\section*{Why does a charged particle hover in the sheath, and at what frequency does it bounce?}

\textbf{Question.} An aluminium particle, 3 $\mu$m in diameter, has come loose in a chlorine etch chamber and hovers above the horizontal lower electrode. I model the sheath as a slab of uniform positive charge density $\rho$ and the particle as a point mass $m$ with a fixed negative charge $-Q$. I can see that an electric force may carry the weight. What I can't see is why the balance is stable: doesn't a larger charge simply throw the particle out into the plasma? How far inside the sheath edge does it sit, at what frequency does it oscillate vertically, and what does the gas do to that resonance?

\section*{Answer}

The particle sits at the depth $s_0=mg\varepsilon_0/(Q\rho)$ below the sheath edge. Its undamped angular frequency is $\omega_0=\sqrt{Q\rho/(\varepsilon_0 m)}$. The balance is stable because the electric force grows with depth: a particle that sinks is pushed up harder, and one that rises is pushed up less. A larger charge brings the particle closer to the edge, but $s_0$ stays positive for every finite $Q$. Here is the derivation, including the gas.

\subsection*{Premises and conventions}

The height $z$ is measured upwards from the electrode surface at $z=0$, and a vertical force or field is positive when it points up. The symbols $Q$, $\rho$, $m$ and $g$ all denote positive quantities, so the particle's charge is $-Q$. I use SI units and these premises:

\begin{itemize}
\item The sheath fills $0<z<d$. It is uniform in the horizontal directions, and its net charge density, ions minus electrons and negative ions, has the constant value $\rho$.
\item The plasma above $z=d$ is neutral and free of field. The field is continuous at the edge, so it vanishes there.
\item The particle's charge and mass are constant, and the particle does not alter the sheath.
\item The vertical forces are the electric force, the weight and the drag of a gas at rest. Ion drag, thermal forces and buoyancy are left out of the model.
\end{itemize}

Until the section on driving, the sheath is also stationary.

\subsection*{Step 1: the field in the sheath}

With horizontal uniformity, Gauss's law reduces to
\begin{equation}
\frac{dE}{dz}=\frac{\rho}{\varepsilon_0},\qquad 0<z<d .
\end{equation}
Integrate from the height $z$ up to the edge and use $E(d)=0$:
\begin{equation}
0-E(z)=\int_z^d\frac{\rho}{\varepsilon_0}\,dz'
\quad\Longrightarrow\quad
E(z)=-\frac{\rho}{\varepsilon_0}(d-z).
\label{field}
\end{equation}
The minus sign says that the field points down, towards the electrode. Its magnitude is proportional to the depth below the edge,
\begin{equation}
s=d-z .
\end{equation}

The potential relative to the sheath edge follows by one more integration:
\begin{equation}
\phi(z)=\int_z^d E(z')\,dz'=-\frac{\rho}{2\varepsilon_0}(d-z)^2 .
\label{phi}
\end{equation}
The electrode is therefore negative with respect to the edge, and the sheath voltage has the magnitude
\begin{equation}
V_s=\frac{\rho d^2}{2\varepsilon_0}.
\label{voltage}
\end{equation}

\subsection*{Step 2: the levitation depth}

The electric force on the charge $-Q$ is
\begin{equation}
F_e=-QE(z)=\frac{Q\rho}{\varepsilon_0}(d-z)=\frac{Q\rho}{\varepsilon_0}\,s .
\label{force}
\end{equation}
It points up, as a force that carries the weight must. For a particle at rest there is no drag, so equilibrium requires $F_e=mg$. This gives
\begin{equation}
\boxed{\,s_0=\frac{mg\varepsilon_0}{Q\rho}\,}
\label{depth}
\end{equation}
and the height above the electrode is $z_0=d-s_0$.

This point lies in the sheath if $s_0<d$. Written as a condition on the charge, that is
\begin{equation}
Q>Q_{\min}=\frac{mg\varepsilon_0}{\rho d}.
\label{qmin}
\end{equation}
Below $Q_{\min}$ even the strongest field, the one at the electrode, cannot carry the weight, and the particle falls onto the electrode. Above $Q_{\min}$ there is one equilibrium, because the force in (\ref{force}) is linear in $s$ and takes the value $mg$ once.

This settles the worry about a large charge. Doubling $Q$ halves $s_0$. The particle moves up to where the field is half as strong, and the product of charge and field is again $mg$. It cannot rest above the edge, since there is no field there to hold it.

The height $z$ is varied across the upper part of the sheath and just beyond its edge, and the plot shows the upward electric force in units of the weight for assumed charges of 2500, 5000 and 10000 elementary charges. Held fixed are the particle's mass of 3.80 × 10⁻¹⁴ kg, an assumed net sheath density of 10¹⁴ elementary charges per m$^3$ and an assumed sheath thickness of 5 mm. Each line falls through the weight before it reaches zero at the edge, and a larger charge moves the crossing closer to the edge but never beyond it.

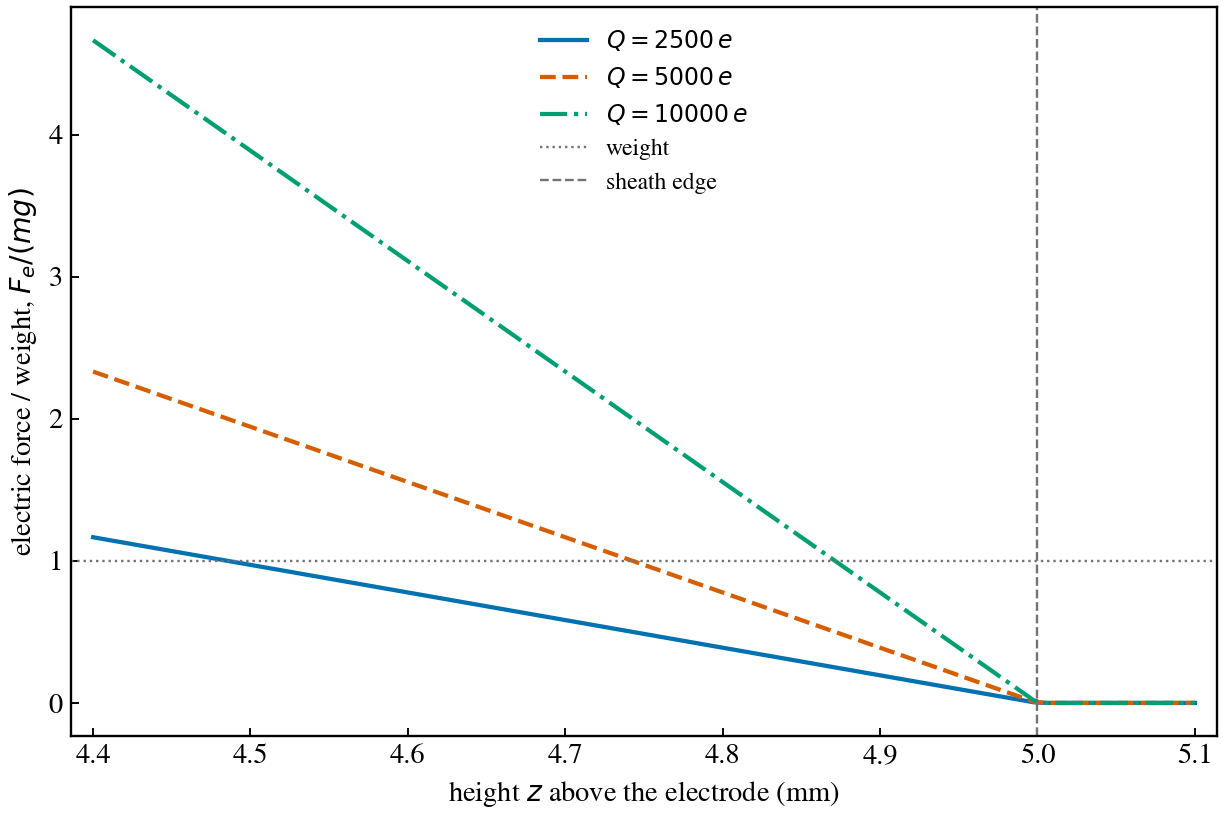

\subsection*{Step 3: stability and the undamped frequency}

Let $x=z-z_0$ be the upward displacement from equilibrium. The depth is then $s=s_0-x$, and Newton's second law without drag reads
\begin{equation}
m\ddot x=\frac{Q\rho}{\varepsilon_0}(s_0-x)-mg .
\end{equation}
By (\ref{depth}) the constant terms cancel, which leaves
\begin{equation}
\ddot x=-\omega_0^2x,\qquad
\boxed{\,\omega_0=\sqrt{\frac{Q\rho}{\varepsilon_0m}}\,}
\label{omega}
\end{equation}
The acceleration is opposite to the displacement, so the equilibrium is stable. No expansion in small $x$ was made. Within the model the motion is harmonic at every amplitude for which the particle stays inside the sheath.

The energy tells the same story. With the potential from (\ref{phi}), the sum of electric and gravitational energy is
\begin{equation}
U(z)=\frac{Q\rho}{2\varepsilon_0}(d-z)^2+mgz .
\end{equation}
Completing the square turns this into
\begin{equation}
U(z)=\frac12m\omega_0^2(z-z_0)^2+mgd-\frac12mgs_0 ,
\end{equation}
a parabola with its minimum at $z_0$.

Depth and frequency are tied together. Multiplying (\ref{depth}) by the square of (\ref{omega}) removes charge, mass and charge density at once:
\begin{equation}
s_0\,\omega_0^2=g .
\label{pendulum}
\end{equation}
The particle thus oscillates at the small-angle frequency of a simple pendulum of length $s_0$. A measured $\omega_0$ gives the depth without knowledge of $Q$. To get $Q$ itself, one needs $m$ and $\rho$ as well.

Relation (\ref{pendulum}) rests on the weight being the sole constant load. Suppose a further constant force of magnitude $F_c$ pushes down. The balance becomes $Q\rho s_0/\varepsilon_0=mg+F_c$, so the particle sits deeper by $F_c\varepsilon_0/(Q\rho)$. The constant terms still cancel in the equation of motion, and $\omega_0$ is unchanged.

\subsection*{Step 4: the drag of the gas}

``Weak damping'' needs a damping rate to compare with $\omega_0$. Take a spherical particle of radius $a$, small compared with the mean free path of the gas molecules. Molecules of mass $M\ll m$ then arrive with the undisturbed Maxwell distribution at temperature $T$. Let their number density be $n$, and let them reflect specularly.

Consider first a parallel stream of molecules with velocity $\mathbf w$ relative to the particle. A molecule that meets the surface at the angle $\theta$ from the normal has the impact parameter $b=a\sin\theta$ and is deflected by $\pi-2\theta$. It keeps its speed in the particle's frame, so it hands over the momentum $Mw(1+\cos2\theta)$ along $\mathbf w$. The sideways parts cancel by symmetry about the axis. Summing over the rings of area $2\pi b\,db$ gives the effective area
\begin{equation}
\int_0^{\pi/2}2\pi a^2\sin\theta\cos\theta\,(1+\cos2\theta)\,d\theta=\pi a^2 .
\end{equation}
The stream delivers $nw$ molecules per unit area and time, so its force is $\pi a^2nMw\,\mathbf w$.

Now let the particle move with velocity $\mathbf u$ through the gas. A molecule of velocity $\mathbf v$ has $\mathbf w=\mathbf v-\mathbf u$, and the total force is the thermal average
\begin{equation}
\mathbf F_d=\pi a^2nM\,\big\langle|\mathbf v-\mathbf u|\,(\mathbf v-\mathbf u)\big\rangle .
\end{equation}
For $u$ small compared with the thermal speed, use $|\mathbf v-\mathbf u|\simeq v-\mathbf v\cdot\mathbf u/v$ and keep the terms linear in $\mathbf u$. The term $\langle v\,\mathbf v\rangle$ vanishes by isotropy. Isotropy also gives $\langle\mathbf v(\mathbf v\cdot\mathbf u)/v\rangle=\bar v\,\mathbf u/3$, where $\bar v$ is the mean speed. Hence
\begin{equation}
\mathbf F_d=-\frac{4\pi}{3}a^2nM\bar v\,\mathbf u,\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi M}} .
\label{drag}
\end{equation}
This is Epstein's drag law for specular reflection.

Write the force as $-m\gamma\mathbf u$. For a solid sphere of mass density $\rho_m$, $m=4\pi a^3\rho_m/3$. With the ideal gas law $p=nk_BT$, and with $M/(k_BT)=8/(\pi\bar v^2)$ from the definition of $\bar v$, the damping rate becomes
\begin{equation}
\gamma=\frac{nM\bar v}{a\rho_m}=\frac{8p}{\pi a\rho_m\bar v}.
\label{gamma}
\end{equation}
It is proportional to the gas pressure and does not depend on the particle's charge.

\subsection*{Step 5: free oscillation with damping}

With the drag included, the equation of motion is
\begin{equation}
\ddot x+\gamma\dot x+\omega_0^2x=0 .
\end{equation}
The trial solution $e^{\lambda t}$ gives $\lambda=-\gamma/2\pm\sqrt{\gamma^2/4-\omega_0^2}$. For $\gamma<2\omega_0$ the root is imaginary and the particle oscillates. Released at rest from $x(0)=x_0$, it follows
\begin{equation}
x(t)=x_0e^{-\gamma t/2}\Big(\cos\omega_1t+\frac{\gamma}{2\omega_1}\sin\omega_1t\Big),
\quad
\omega_1=\sqrt{\omega_0^2-\frac{\gamma^2}{4}} .
\end{equation}
The sine term is there to make $\dot x(0)=0$.

To see how far $\omega_1$ lies from $\omega_0$, set $q=\gamma^2/(4\omega_0^2)$. Then
\begin{equation}
\frac{\omega_0-\omega_1}{\omega_0}=1-\sqrt{1-q}=\frac{q}{1+\sqrt{1-q}}\le q .
\end{equation}
The shift is of second order in $\gamma/\omega_0$. That is the precise sense in which a weakly damped particle oscillates at $\omega_0$. The equilibrium depth is untouched by the gas, since drag vanishes at rest.

\subsection*{Step 6: driving the resonance}

Suppose the electrode voltage is modulated slowly enough for the field to follow as in electrostatics, and suppose that $\rho$ keeps its value while the edge moves:
\begin{equation}
d(t)=d+\delta_0\cos\Omega t .
\end{equation}
By (\ref{voltage}), moving the edge up by $\delta_0$ takes the extra voltage
\begin{equation}
\Delta V=\frac{\rho}{2\varepsilon_0}\big(2d\,\delta_0+\delta_0^2\big).
\label{drive}
\end{equation}
The depth of the particle below the moving edge is $s=s_0+\delta_0\cos\Omega t-x$. Put this into (\ref{force}), subtract the weight and add the drag:
\begin{equation}
\ddot x+\gamma\dot x+\omega_0^2x=\omega_0^2\delta_0\cos\Omega t .
\end{equation}
The free part of the solution dies out as $e^{-\gamma t/2}$. What remains is
\begin{equation}
x(t)=\omega_0^2\delta_0\,
\frac{(\omega_0^2-\Omega^2)\cos\Omega t+\gamma\Omega\sin\Omega t}
{(\omega_0^2-\Omega^2)^2+\gamma^2\Omega^2},
\end{equation}
as substitution confirms. Adding the squares of the two coefficients gives the amplitude
\begin{equation}
A(\Omega)=\frac{\omega_0^2\delta_0}{\sqrt{(\omega_0^2-\Omega^2)^2+\gamma^2\Omega^2}} .
\end{equation}

The amplitude peaks where the expression under the root is smallest. As a function of $y=\Omega^2$ its derivative is $-2(\omega_0^2-y)+\gamma^2$ and its second derivative is $2>0$. For $\gamma^2<2\omega_0^2$ the peak is therefore at
\begin{equation}
\Omega_r=\sqrt{\omega_0^2-\frac{\gamma^2}{2}} .
\end{equation}
There the expression under the root equals $\gamma^4/4+\gamma^2(\omega_0^2-\gamma^2/2)=\gamma^2\omega_1^2$, so
\begin{equation}
A_r=\frac{\omega_0^2}{\gamma\,\omega_1}\,\delta_0 .
\label{peak}
\end{equation}
The driven peak and the free oscillation thus have different frequencies, and both tend to $\omega_0$ as $\gamma/\omega_0\to0$.

The linear force law holds while the particle is between the electrode and the moving edge. Two sufficient conditions are
\begin{equation}
A+\delta_0<s_0,\qquad A<z_0-a .
\label{range}
\end{equation}
The first keeps the depth positive at all times. The second keeps the sphere off the electrode.

\subsection*{Numbers for your particle}

I treat the particle as a solid sphere of aluminium atoms, each of mass 26.98 amu, at an assumed number density of 6 × 10²⁸ m$^{-3}$. With a diameter of 3 $\mu$m its mass is 3.80 × 10⁻¹⁴ kg. The model further assumes a charge of 5000 elementary charges, a net sheath density of 10¹⁴ elementary charges per m$^3$ and a sheath thickness of 5 mm. I take $g=$ 9.81 m/s$^2$. The results below belong to this model sheath.

\textbf{Depth.} The weight is 3.73 × 10⁻¹³ N, and the field that carries it is 465 V/m. Equation (\ref{depth}) gives
\begin{center}
$s_0=$ 0.257 mm,
\end{center}
which puts the particle 4.74 mm above the electrode. By (\ref{qmin}) it would fall if it carried fewer than 257 elementary charges. The sheath voltage in the model is 22.6 V.

\textbf{Frequency.} Equation (\ref{omega}) gives $\omega_0=$ 195 s$^{-1}$, or
\begin{center}
$\omega_0/(2\pi)=$ 31.1 Hz.
\end{center}

\textbf{Damping.} Let the chamber hold Cl$_2$, of molecular mass 70.9 amu, at 1.5 Pa and 300 K. The mean speed is 299 m/s, and (\ref{gamma}) gives $\gamma=$ 3.16 s$^{-1}$. With an assumed hard-sphere collision cross-section $\sigma=$ 10⁻¹⁸ m$^2$, the mean free path $1/(\sqrt2\,n\sigma)$ is 1.95 mm. That is more than 100 times the particle radius, as the drag law requires. Since $\gamma$ is less than a tenth of $\omega_0$, the damping is weak. It lowers the free frequency by the fraction 3.3 × 10⁻⁵.

\textbf{Drive.} Moving the sheath edge by $\delta_0=$ 1 $\mu$m takes a voltage modulation of 9.05 mV according to (\ref{drive}). At the peak, (\ref{peak}) gives the particle an amplitude of 61.7 $\mu$m, which satisfies both conditions in (\ref{range}). The particle therefore stays inside the sheath throughout its driven motion.